Closed uptake law for reactive vapour infiltration

Premises and notation

I expose a resist to a precursor vapour. The precursor dissolves at the surface, diffuses inward and binds irreversibly to reactive sites. In a hydroxystyrene copolymer I take the sites to be the phenolic hydroxyl groups. I want the amount bound per unit area after an exposure time t.

The depth x is measured from the surface x = 0 into the resist, which fills x > 0. The finite film comes later. C(x,t) is the number of mobile precursor molecules per volume of resist, and S(x,t) is the number of free sites per volume. My premises are:

(a) The mobile precursor obeys Fick's law with a constant diffusivity D.
(b) One molecule consumes one site, at the rate k C S per volume, with k constant. Nothing is released again.
(c) At t = 0 there is no precursor in the resist and the site density is uniform: C = 0, S = S0.
(d) For t > 0 the surface concentration is held at C(0,t) = Cs, and C → 0 for x → ∞.
(e) The resist does not swell, and bound precursor does not alter D or k.

Subscripts x and t denote partial derivatives. The two balances are

C_t = D C_xx − k C S   (1)
S_t = −k C S   (2)

and the bound amount per area is the integral of S0 − S over all depths.

Step 1: one equation for the accumulated exposure

Equation (2) is linear in S at each fixed depth, so I can integrate it once I have the time integral of C. I define

u(x,t) = ∫₀ᵗ C(x,t′) dt′, so that u_t = C.   (3)

Dividing (2) by S and integrating from 0 to t gives ln(S/S0) = −k u, hence

S = S0 exp(−k u).   (4)

The bound density is therefore B = S0 − S = S0 [1 − exp(−k u)].

By (2), the reaction term k C S equals B_t. Equation (1) becomes C_t = D C_xx − B_t. I integrate this over time from 0 to t. Both C and B vanish at t = 0, so C = D u_xx − B, or

u_t = D u_xx − S0 [1 − exp(−k u)].   (5)

The surface condition follows from (3) and (d): u(0,t) = Cs t. No approximation has entered so far. The two coupled balances have become one equation, and its left side is the mobile precursor stored at depth x.

Step 2: scaled variables

I introduce

τ = k Cs t,  v = k u,  λ = √(D/(k S0)),  ξ = x/λ,  ε = Cs/S0.   (6)

Then u_t = Cs v_τ, because u = v/k and dτ/dt = k Cs. Also D u_xx = D v_ξξ/(k λ²) = S0 v_ξξ. Dividing (5) by S0 gives

ε v_τ = v_ξξ − f(v),  f(v) = 1 − exp(−v),   (7)

with v(0,τ) = τ, v → 0 for ξ → ∞, and v = 0 at τ = 0. The ratio ε multiplies the storage term and appears nowhere else.

Step 3: drop the mobile storage

I now set the left side of (7) to zero and call the solution w:

w_ξξ = 1 − exp(−w),  w(0) = τ,  w → 0 for ξ → ∞.   (8)

Time has become a parameter that enters through the surface value. What this step costs is worked out in step 6.

Step 4: first integral

I multiply (8) by w_ξ. The left side is the ξ-derivative of w_ξ²/2. The right side is the ξ-derivative of g(w), where

g(w) = ∫₀ʷ f(s) ds = w − 1 + exp(−w).   (9)

So w_ξ²/2 − g(w) is the same at every depth. To find its value I look at large ξ. There w → 0, hence g(w) → 0. Since w ≥ 0, equation (8) makes w convex in ξ. A convex function that approaches a finite limit has a slope that approaches zero, so w_ξ → 0 as well. The constant is zero.

A convex function whose slope ends at zero has no positive slope before that. This fixes the sign of the root:

w_ξ = −√(2 g(w)).   (10)

Separating variables gives the depth at which a value w is found:

ξ = ∫ from w to τ of ds/√(2 g(s)).   (11)

For small s, g(s) approaches s²/2, so the integrand approaches 1/s and the integral diverges logarithmically as w → 0. Equation (11) thus covers every depth from 0 to ∞, and the profile exists.

Step 5: the uptake

The bound amount per area is M = S0 λ ∫₀^∞ f(w) dξ. By (8), f(w) is w_ξξ, so the integral is w_ξ(∞) − w_ξ(0) = −w_ξ(0). Equation (10) at the surface, where w = τ, gives

M = S0 λ √(2 g(τ)).   (12)

I return to the original quantities. Since S0² λ² = D S0/k, it follows that M² = (2 D S0/k) [k Cs t − 1 + exp(−k Cs t)], and therefore

M(t) = √{ 2 D S0 [ Cs t − (1 − exp(−k Cs t))/k ] }.   (13)

This is the closed uptake law. The full concentration profile is not needed, because the first integral supplies the surface slope directly.

The two limits

For small τ the expansion g = τ²/2 − τ³/6 + … gives

M → Cs t √(D k S0)  for k Cs t ≪ 1.   (14)

The uptake is linear in time. By (4), the used fraction of surface sites is 1 − exp(−τ), which is small here, so the precursor meets an almost unchanged site density. For large τ, g/τ → 1 and

M → √(2 D S0 Cs t)  for k Cs t ≫ 1.   (15)

Now k has dropped out. The surface sites are used up, and supply through the converted layer sets the rate.

Both limits lie above (13) at every t > 0. Since f(s) < s for s > 0, integration gives g(τ) < τ²/2. Since f(s) < 1, it gives g(τ) < τ. Inserting these inequalities into (12) yields the right sides of (14) and (15).

The two limiting expressions are equal when τ² = 2τ, that is at

t× = 2/(k Cs).   (16)

At this time the law (13) gives 0.753 of their common value.

The local exponent n = d ln M/d ln t follows from (12) with g′ = f:

n(τ) = τ f(τ)/(2 g(τ)) = τ [1 − exp(−τ)] / {2 [τ − 1 + exp(−τ)]}.   (17)

It tends to 1 for τ → 0 and to 1/2 for τ → ∞. In between it stays between these values. The function f is strictly concave with f(0) = 0, so its integral g(τ) exceeds the triangle area τ f(τ)/2, which gives n < 1. The function f is also increasing, so g(τ) < τ f(τ), which gives n > 1/2. At t = t× the exponent is tanh 1 = 0.762.

Step 6: what the dropped storage costs

I keep the storage term again and compare the solution v of (7) with the solution w of (8). Let M_f be the bound amount with storage kept, and let Q = ∫₀^∞ C dx be the mobile amount, both per area.

First I need the sign of w_τ. Differentiating (11) with respect to τ at fixed ξ gives 0 = 1/√(2 g(τ)) − w_τ/√(2 g(w)), so

w_τ = √(g(w)/g(τ)) > 0.   (18)

The difference d = w − v then satisfies, from (7) and (8),

ε d_τ = d_ξξ − [f(w) − f(v)] + ε w_τ.   (19)

It is zero at τ = 0 and at ξ = 0, and it tends to zero at large depth. Suppose d were negative somewhere up to some time. It would then have a negative minimum at some ξ > 0 and τ > 0. There d_τ ≤ 0 and d_ξξ ≥ 0. Because w < v and f is increasing, −[f(w) − f(v)] > 0. The right side of (19) would be positive while the left side is not. This is a contradiction, so v ≤ w everywhere.

Two consequences follow.

Since f is increasing, f(v) ≤ f(w). Integration over depth gives M_f ≤ M.

Since v and w agree at the surface and v ≤ w below it, v falls at least as steeply there: −v_ξ(0) ≥ −w_ξ(0). Integrating (7) over depth gives −v_ξ(0) = ∫ f(v) dξ + ε ∫ v_τ dξ. Multiplied by S0 λ, the right side is M_f + Q, because C = Cs v_τ. Multiplied by S0 λ, −w_ξ(0) is M. Together,

M_f ≤ M ≤ M_f + Q.   (20)

The closed law lies between the bound uptake and the total uptake. Its error as a bound uptake is at most the mobile amount Q.

I still need a bound on Q. Without the reaction, the same boundary and initial conditions give the diffusion profile P = Cs erfc(x/(2√(D t))). The difference P − C obeys the diffusion equation with the non-negative source k C S and with zero initial and surface values. By the maximum principle it is non-negative, so C ≤ P and

Q ≤ ∫₀^∞ P dx = 2 Cs √(D t/π).   (21)

Dividing by (12) bounds the relative error:

(M − M_f)/M ≤ δ,  δ = √( 2 ε τ/(π g(τ)) ).   (22)

For τ → ∞, δ tends to √(2ε/π), which is small when Cs ≪ S0. For small τ it approaches 2/√(π k S0 t), which is small when k S0 t ≫ 1. The bound therefore asks for two conditions:

Cs ≪ S0  and  t ≫ 1/(k S0).   (23)

The linear regime occupies the window 1/(k S0) ≪ t ≪ 1/(k Cs). The ratio of its ends is S0/Cs, so the first condition in (23) opens the window.

The second condition cannot be removed. The bound amount grows at the rate k ∫ C S dx ≤ k S0 Q. With (21) and one time integration,

M_f ≤ (4/3) k S0 Cs √(D/π) t^(3/2).   (24)

The ratio of this to the linear law (14) is at most [4/(3√π)] √(k S0 t), which goes to zero as t → 0. The bound uptake thus starts more slowly than linearly, while the mobile profile is still being built up.

Step 7: how thick is thick

Let the film have thickness L and lie on an impermeable substrate. With storage dropped, (8) still holds on 0 < ξ < ℓ with ℓ = L/λ, but the deep condition becomes w_ξ(ℓ) = 0. Let w_ℓ be the value of w at the substrate. The constant in the first integral is now −g(w_ℓ), and the same integration as in step 5 gives

M_L = S0 λ √(2 [g(τ) − g(w_ℓ)]).   (25)

So M_L is smaller than M, and I need a bound on w_ℓ. On 0 ≤ w ≤ τ the concave function f lies above its chord, f(w) ≥ μ² w with μ² = f(τ)/τ. Hence w_ξξ ≥ μ² w. The function

h = τ cosh(μ(ℓ − ξ))/cosh(μℓ)

satisfies h_ξξ = μ² h with the same surface value and the same zero slope at ℓ. For h − w this gives (h − w)_ξξ ≤ μ² (h − w). At a negative minimum the right side would be negative and the left side would not. Even reflection at ξ = ℓ extends this argument to a minimum at the substrate. So w ≤ h, and w_ℓ ≤ τ/cosh(μℓ).

With g(w_ℓ) ≤ w_ℓ²/2 and 1 − √(1 − p) ≤ p for 0 ≤ p ≤ 1, equation (25) yields

(M − M_L)/M ≤ τ²/[2 g(τ) cosh²(μℓ)].   (26)

The film counts as thick when μL/λ is large enough to make this bound small.

Numerical illustration: a short pulse into an EUV hydroxystyrene copolymer

I take a model resist film of thickness L = 40 nm on an impermeable substrate and a single precursor pulse of t = 2 s. The remaining parameters are assumed, so the results belong to this model:

site density S0 = 3 × 10²¹ cm⁻³ (assumed)
surface concentration Cs = 10¹⁸ cm⁻³ (assumed)
diffusivity D = 10⁻¹⁰ cm²/s (assumed)
rate coefficient k = 5 × 10⁻¹⁹ cm³/s (assumed)

The scaled quantities from (6) are

τ = k Cs t = 1
ε = Cs/S0 = 3.33 × 10⁻⁴
λ = √(D/(k S0)) = 2.58 nm

From (9), g(τ) = 0.368. The closed law (13) gives the bound uptake at the end of the pulse:

M = 6.64 nm⁻².

Divided by S0, this equals the site content of a fully converted layer 2.21 nm thick. The conversion is spread over depth instead: at the surface, 63.2 % of the sites are used.

The linear law (14) would give 7.75 nm⁻², and the square-root law (15) would give 11.0 nm⁻². Both are larger than M, as derived above. The local exponent (17) is n = 0.859, and the crossover time (16) is 4 s, so the pulse ends before the crossover. Doubling the pulse length multiplies M by 1.76, which lies between √2 and 2.

The plot below shows the closed law (13) and its two limits against the exposure time t, with S0, Cs, D and k held at the values listed above. The law approaches the linear limit at short times and the square-root limit at long times. Around t× = 4 s it bends from one to the other and runs visibly below both.

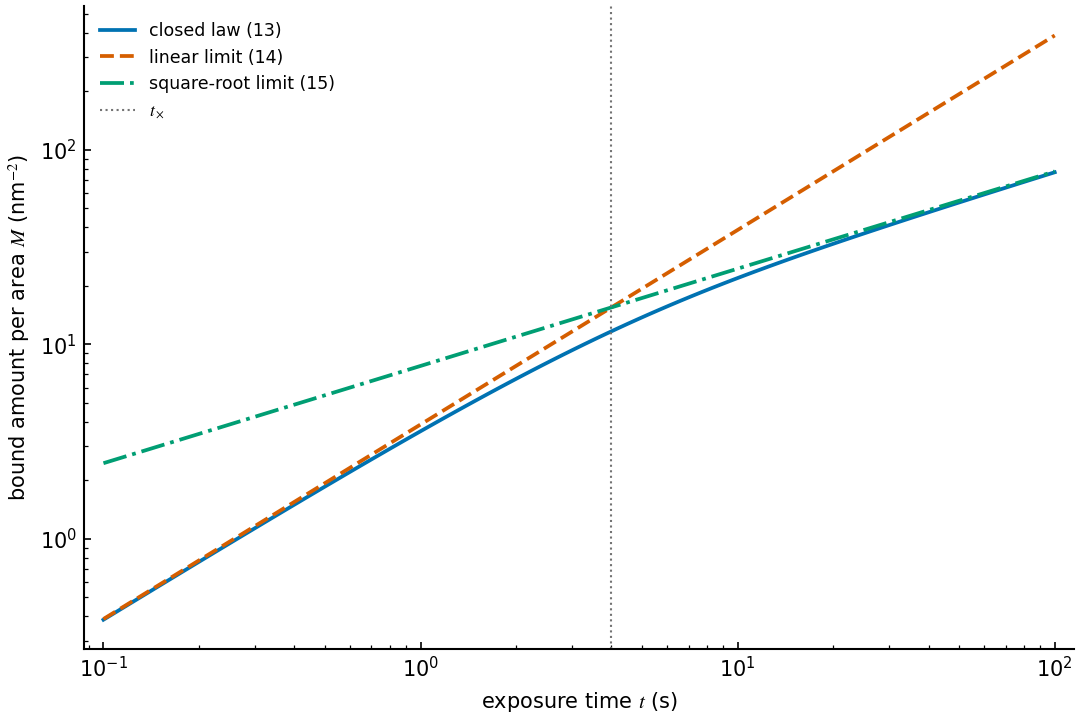

Now the conditions. For the storage, k S0 t = 3000, and (22) gives δ = 2.40 %. In the half-space, the bound uptake with storage kept therefore lies between 6.48 nm⁻² and 6.64 nm⁻². For the thickness, (26) limits the relative reduction of the storage-free uptake by the substrate to 1.1 × 10⁻¹⁰. The model pulse thus meets both premises of the closed law, and its bound uptake is M = 6.64 nm⁻² within these bounds.